# How far can a liquid-metal drop spread? A capillary upper bound

A drop of radius $R_0$ and surface tension $\sigma$ leaves a laser pulse with deformation energy $E_d$. The goal is to prove that it cannot become a flat disc of radius larger than

$$R_{\max}=R_0\sqrt{2+\frac{E_d}{2\pi\sigma R_0^2}} .$$

At each **Predict** prompt, cover the lines below it and write down your answer before reading on.

## Premises and conventions

1. Time $t=0$ is the end of the pulse. The liquid is then a sphere of radius $R_0$, already in motion.
2. The liquid is incompressible and Newtonian, with uniform density $\rho$ and viscosity $\mu\ge 0$. No liquid evaporates after $t=0$.
3. The surface tension $\sigma>0$ has one value over the whole surface and at all times considered.
4. After $t=0$ the surroundings exert a uniform pressure $p_a$ on the liquid and no other force.
5. The surface is smooth except at instants when pieces detach. At such an instant total momentum is conserved, and the sum of kinetic and surface energy over all pieces does not rise.
6. $E_d$ is the kinetic energy at $t=0$ measured in the frame of the liquid's centre of mass.

The vector $\mathbf n$ is the outward unit normal. The symbol $\kappa$ is the sum of the two principal curvatures, positive for a sphere, where it equals $2/R_0$. The total surface area is $A(t)$, with all detached pieces included.

## Step 1. Separate propulsion from deformation

The pulse can push the drop along as well as deform it.

**Predict:** does the energy of the forward motion help to pay for new surface?

Write the velocity of each liquid element as $\mathbf V+\mathbf v$, where $\mathbf V$ is the velocity of the centre of mass. By the definition of that centre, $\int\rho\,\mathbf v\,dV=0$. With $m$ the total mass, the kinetic energy is therefore

$$\int\frac{\rho}{2}\,|\mathbf V+\mathbf v|^2dV=\frac{m}{2}|\mathbf V|^2+K,\qquad K=\int\frac{\rho}{2}\,|\mathbf v|^2dV ,$$

because the cross term $\mathbf V\cdot\int\rho\,\mathbf v\,dV$ vanishes.

To see what happens to $\mathbf V$, use the first-variation theorem for the area of a smooth closed surface carried by a velocity field $\mathbf v$:

$$\frac{dA}{dt}=\oint\kappa\,\mathbf v\cdot\mathbf n\,dS. \tag{1}$$

Insert a constant velocity $\mathbf c$. A rigid shift leaves the area unchanged, so $\mathbf c\cdot\oint\kappa\,\mathbf n\,dS=0$ for every $\mathbf c$. Hence $\oint\kappa\,\mathbf n\,dS=0$: the net capillary force is zero. The net force of the uniform pressure is also zero, since $\oint\mathbf n\,dS=0$ on a closed surface.

The total momentum is thus constant, and so are $\mathbf V$ and $m|\mathbf V|^2/2$. The answer to the prompt is no: the propulsion energy stays in the forward motion. The centre-of-mass frame is inertial, and from here on all velocities are measured in it. By premise 6, $K(0)=E_d$.

## Step 2. Derive the energy balance

**Predict:** as the surface grows, which energy must fall, and what does viscosity do to the account?

The equation of motion is

$$\rho\frac{D\mathbf v}{Dt}=\nabla\cdot\mathsf T,\qquad \mathsf T=-p\,\mathsf I+2\mu\,\mathsf e,$$

where $\mathsf e$ is the symmetric part of the velocity gradient. Take the scalar product with $\mathbf v$ and integrate over the liquid. The region moves with the liquid and $\rho$ is constant, so the left side becomes $dK/dt$. On the right side, the divergence theorem gives

$$\frac{dK}{dt}=\oint\mathbf v\cdot\mathsf T\mathbf n\,dS-\int\mathsf T:\nabla\mathbf v\,dV .$$

Incompressibility means $\nabla\cdot\mathbf v=0$. The pressure part of the volume integral therefore vanishes, which leaves the dissipation rate

$$\Phi=2\mu\int\mathsf e:\mathsf e\,dV\ \ge 0 .$$

At the free surface the force balance is

$$\mathsf T\mathbf n=-(p_a+\sigma\kappa)\,\mathbf n .$$

Its sign can be checked on a sphere at rest, where it gives $p=p_a+2\sigma/R_0$, the Laplace pressure. Insert this condition into the surface integral:

$$\frac{dK}{dt}=-p_a\oint\mathbf v\cdot\mathbf n\,dS-\sigma\oint\kappa\,\mathbf v\cdot\mathbf n\,dS-\Phi .$$

The first integral is the rate of change of volume, which is zero. The second is $dA/dt$ by (1). Therefore

$$\frac{d}{dt}\left(K+\sigma A\right)=-\Phi\le 0. \tag{2}$$

This answers the prompt. New surface is paid for by kinetic energy, and viscosity removes energy from the sum of the two.

Integrate (2) from the end of the pulse. The initial area is $4\pi R_0^2$, so

$$K(t)+\sigma A(t)+W(t)=E_d+4\pi\sigma R_0^2. \tag{3}$$

Here $W(t)\ge0$ is the energy dissipated up to time $t$, together with any loss at detachments, which premise 5 makes non-negative.

## Step 3. Turn the balance into an area limit

**Predict:** which two terms of (3) can be dropped to obtain an upper limit on the area?

Both $K$ and $W$ are non-negative. Dropping them gives

$$A(t)\le 4\pi R_0^2+\frac{E_d}{\sigma}. \tag{4}$$

The initial surface energy stays on the right. The drop starts with a surface of its own, and that area can be reused in the new shape.

## Step 4. Apply the limit to a disc

A flat disc of radius $R$ and thickness $h$ is a circular cylinder. Its area is

$$A_{\rm disc}=2\pi R^2+2\pi Rh .$$

The first term counts both faces and the second is the side wall. The sharp edges cause no difficulty: the disc is a limit of smooth shapes with rounded edges, their areas tend to $A_{\rm disc}$, and inequality (4) survives the limit.

**Predict:** if the side wall is left out, does the resulting radius limit remain valid?

It does, because the side wall has positive area:

$$2\pi R^2<A_{\rm disc}\le4\pi R_0^2+\frac{E_d}{\sigma}.$$

Divide by $2\pi$:

$$R^2<2R_0^2+\frac{E_d}{2\pi\sigma}.$$

Take the positive square root and factor out $R_0$:

$$\boxed{R<R_{\max}=R_0\sqrt{2+\frac{E_d}{2\pi\sigma R_0^2}}} \tag{5}$$

This is the stated bound. The number 2 under the root comes from the surface of the original sphere, $4\pi R_0^2$, shared between two faces of area $\pi R^2$ each.

## Step 5. Put the side wall back

Define the dimensionless quantities

$$x=\frac{R}{R_0},\qquad \varepsilon=\frac{E_d}{2\pi\sigma R_0^2},\qquad q=2+\varepsilon .$$

In these terms the bound (5) reads $x<\sqrt q$.

**Predict:** at $E_d=0$ the bound equals $\sqrt2\,R_0$. Can a drop without deformation energy become a disc of that radius?

Let all the liquid form one disc. Conservation of volume, $\pi R^2h=4\pi R_0^3/3$, gives

$$h=\frac{4R_0^3}{3R^2},\qquad 2\pi Rh=\frac{8\pi R_0^3}{3R}.$$

Insert this side area into (4) and divide by $2\pi R_0^2$:

$$f(x)=x^2+\frac{4}{3x}\le q. \tag{6}$$

The derivative $f'(x)=2x-4/(3x^2)$ vanishes at $x^3=2/3$. The second derivative $2+8/(3x^3)$ is positive, so this point is the minimum of $f$ for $x>0$. There $4/(3x)=2x^2$, and the minimum value is

$$f_{\min}=3\left(\frac23\right)^{2/3}=12^{1/3}.$$

A disc containing all the liquid therefore requires

$$\varepsilon\ge12^{1/3}-2=0.289 .$$

At $E_d=0$ this condition fails, so the answer to the prompt is no. The bound (5) remains true there, but no disc comes near it.

When the condition holds, the allowed radii lie between the two positive solutions of $f(x)=q$, which coincide at the threshold. The larger solution, $x_d$, is the sharper limit for a disc. Multiplying $f(x)=q$ by $x$ gives

$$x^3-qx+\frac43=0 .$$

**Predict:** which trigonometric identity turns this cubic into an equation for a single cosine?

Set $x=2\sqrt{q/3}\,\cos\theta$ and use $4\cos^3\theta-3\cos\theta=\cos3\theta$. The first two terms combine:

$$x^3-qx=2\left(\frac q3\right)^{3/2}\cos3\theta .$$

The cubic then requires $\cos3\theta=-\frac23(3/q)^{3/2}$, and one solution is

$$x_d=2\sqrt{\frac q3}\,\cos\left[\frac13\arccos\left(-\frac23\left(\frac3q\right)^{3/2}\right)\right]. \tag{7}$$

To see that this is the largest solution, note that the arccosine lies between $\pi/2$ and $\pi$. Hence $\theta$ lies between $\pi/6$ and $\pi/3$, and $\cos\theta\ge1/2$. The other two solutions have angles $\theta\pm2\pi/3$. Their cosines are at most $1/2$, so neither exceeds $x_d$.

How do the two limits compare at high energy? From $f(x_d)=q$,

$$\frac{x_d^2}{q}=1-\frac{4}{3x_dq}.$$

Since $x_d\ge(2/3)^{1/3}$, the last term tends to zero as $q\to\infty$. The sharper limit then approaches the simple bound in ratio, and always from below.

Compared with $x^2$, which leaves out the side wall, $f(x)$ demands a larger $q$ at every radius ratio, but the two curves draw together as the disc widens. Both are plotted against $x$ for a disc containing all the liquid, and a given energy allows the radii at which the curve lies on or below the level $q=2+\varepsilon$. The level for $E_d=0$ meets $x^2$ at $x=\sqrt2$ but passes below the minimum of $f$, so it allows no such disc.

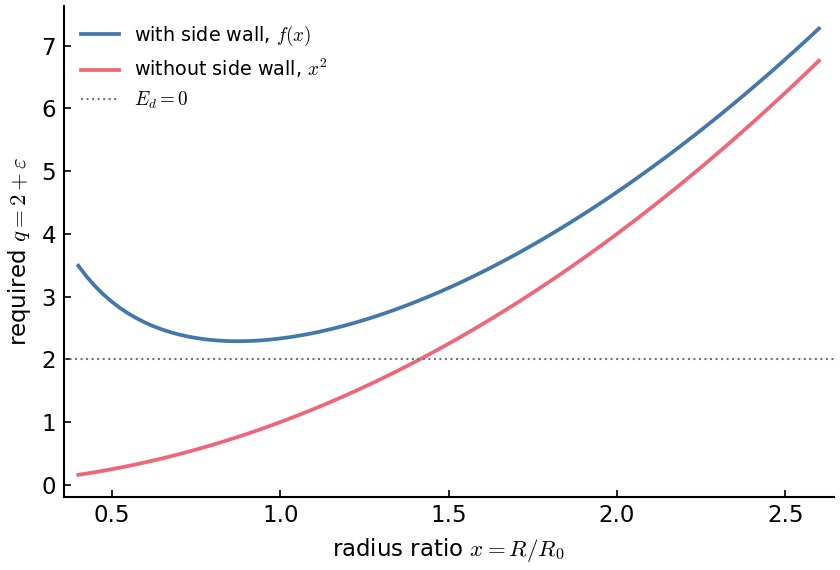

## Step 6. Allow a rim, uneven thickness and fragments

**Predict:** if the sheet has a thick rim and a curved face, could its radius exceed $R_{\max}$?

Let the sheet cast a full circular shadow of radius $R$ on a plane normal to the $z$ axis. A line parallel to $z$ through a point of the shadow's interior enters the liquid at least once and leaves it at least once. A surface element $dS$ has projected area $|n_z|\,dS$, so the projected elements cover the shadow at least twice:

$$\oint|n_z|\,dS\ge2\pi R^2 .$$

Because $|n_z|\le1$, the area of the sheet is at least $2\pi R^2$. Fragments add their own positive area to $A$. Both cases are covered by

$$A=2\pi R^2+A_x,\qquad A_x\ge0 .$$

Insert this into (3), before any term is dropped, and solve for $R^2$:

$$R^2=R_{\max}^2-\frac{K+W+\sigma A_x}{2\pi\sigma}. \tag{8}$$

The answer to the prompt is no. Equation (8) also shows what each effect costs:

- residual motion enters through $K$;
- viscous dissipation enters through $W$;
- the rim, surface relief and fragments enter through $A_x$.

Each contribution is non-negative, so none can carry the sheet past the bound. The radius $R$ here belongs to the sheet with its full shadow, and not to the distance reached by a detached fragment.

## Step 7. Relate the deformation energy to a speed

The bound takes $E_d$ as given. For an illustration, $E_d$ can be computed from an assumed flow at the end of the pulse. Put the origin at the drop's centre and the $z$ axis along the beam, and take

$$\mathbf v=\frac{U}{R_0}\,(x,\,y,\,-2z), \tag{9}$$

where $x,y,z$ are now Cartesian coordinates. The liquid at the equator moves outward at speed $U$, and each pole moves inward at speed $2U$.

**Predict:** why must the third component carry the factor $-2$?

The divergence is $(U/R_0)(1+1-2)=0$, as incompressibility demands. The flow is odd under reflection through the origin, so its total momentum is zero and it is a pure deformation. Its kinetic energy is

$$E_d=\frac{\rho U^2}{2R_0^2}\int_{r<R_0}\left(x^2+y^2+4z^2\right)dV .$$

By symmetry the integrals of $x^2$, $y^2$ and $z^2$ are equal. Each is one third of the integral of $r^2$:

$$\frac13\int_0^{R_0}r^2\,4\pi r^2\,dr=\frac{4\pi R_0^5}{15}.$$

The weights 1, 1 and 4 add up to 6, hence

$$E_d=\frac{\rho U^2}{2R_0^2}\cdot\frac{24\pi R_0^5}{15}=\frac{4\pi}{5}\rho U^2R_0^3. \tag{10}$$

Define the Weber number with the initial radius and the equatorial speed, $\mathrm{We}=\rho U^2R_0/\sigma$. Division of (10) by $2\pi\sigma R_0^2$ gives $\varepsilon=\frac25\mathrm{We}$, and the bound becomes

$$R_{\max}=R_0\sqrt{2+\frac25\,\mathrm{We}}. \tag{11}$$

The coefficient $2/5$ belongs to flow (9). The bound (5) holds for any initial flow with the stated $E_d$.

## Numerical illustration: a model lithium drop after a nanosecond pulse

Consider a model lithium drop of radius 15 µm and a pulse of 10 ns. The liquid has an assumed surface tension of 0.4 N/m and an assumed density of 500 kg/m³. The pulse leaves flow (9) with an assumed equatorial speed of 40 m/s. The results below belong to this model and are not measured properties of lithium.

First compare the pulse with the deformation. Even at the full final speed $2U$, a pole would move 0.800 µm during the pulse. This is less than one tenth of the radius, and the model takes the drop as still spherical at $t=0$.

**Predict:** will the limiting disc be wider or narrower than three initial radii? Estimate the Weber number before reading the table.

| Quantity | Formula | Value |
|---|---|---|
| Weber number | $\rho U^2R_0/\sigma$ | 30 |
| Deformation energy | (10) | 6.79 × 10⁻⁹ J |
| Initial surface energy | $4\pi\sigma R_0^2$ | 1.13 × 10⁻⁹ J |
| Energy ratio $\varepsilon$ | $E_d/(2\pi\sigma R_0^2)$ | 12 |
| Radius ratio $R_{\max}/R_0$ | $\sqrt{2+\varepsilon}$ | 3.74 |
| Upper bound $R_{\max}$ | (5) | 56.1 µm |
| Disc limit with side wall $x_dR_0$ | (7) | 55.4 µm |
| Disc thickness at that limit | $4R_0/(3x_d^2)$ | 1.47 µm |

The bound is wider than three initial radii. Including the side wall lowers the limit by 1.3 percent. **Under the stated premises, this model drop cannot form a flat disc with a radius larger than 56.1 µm.**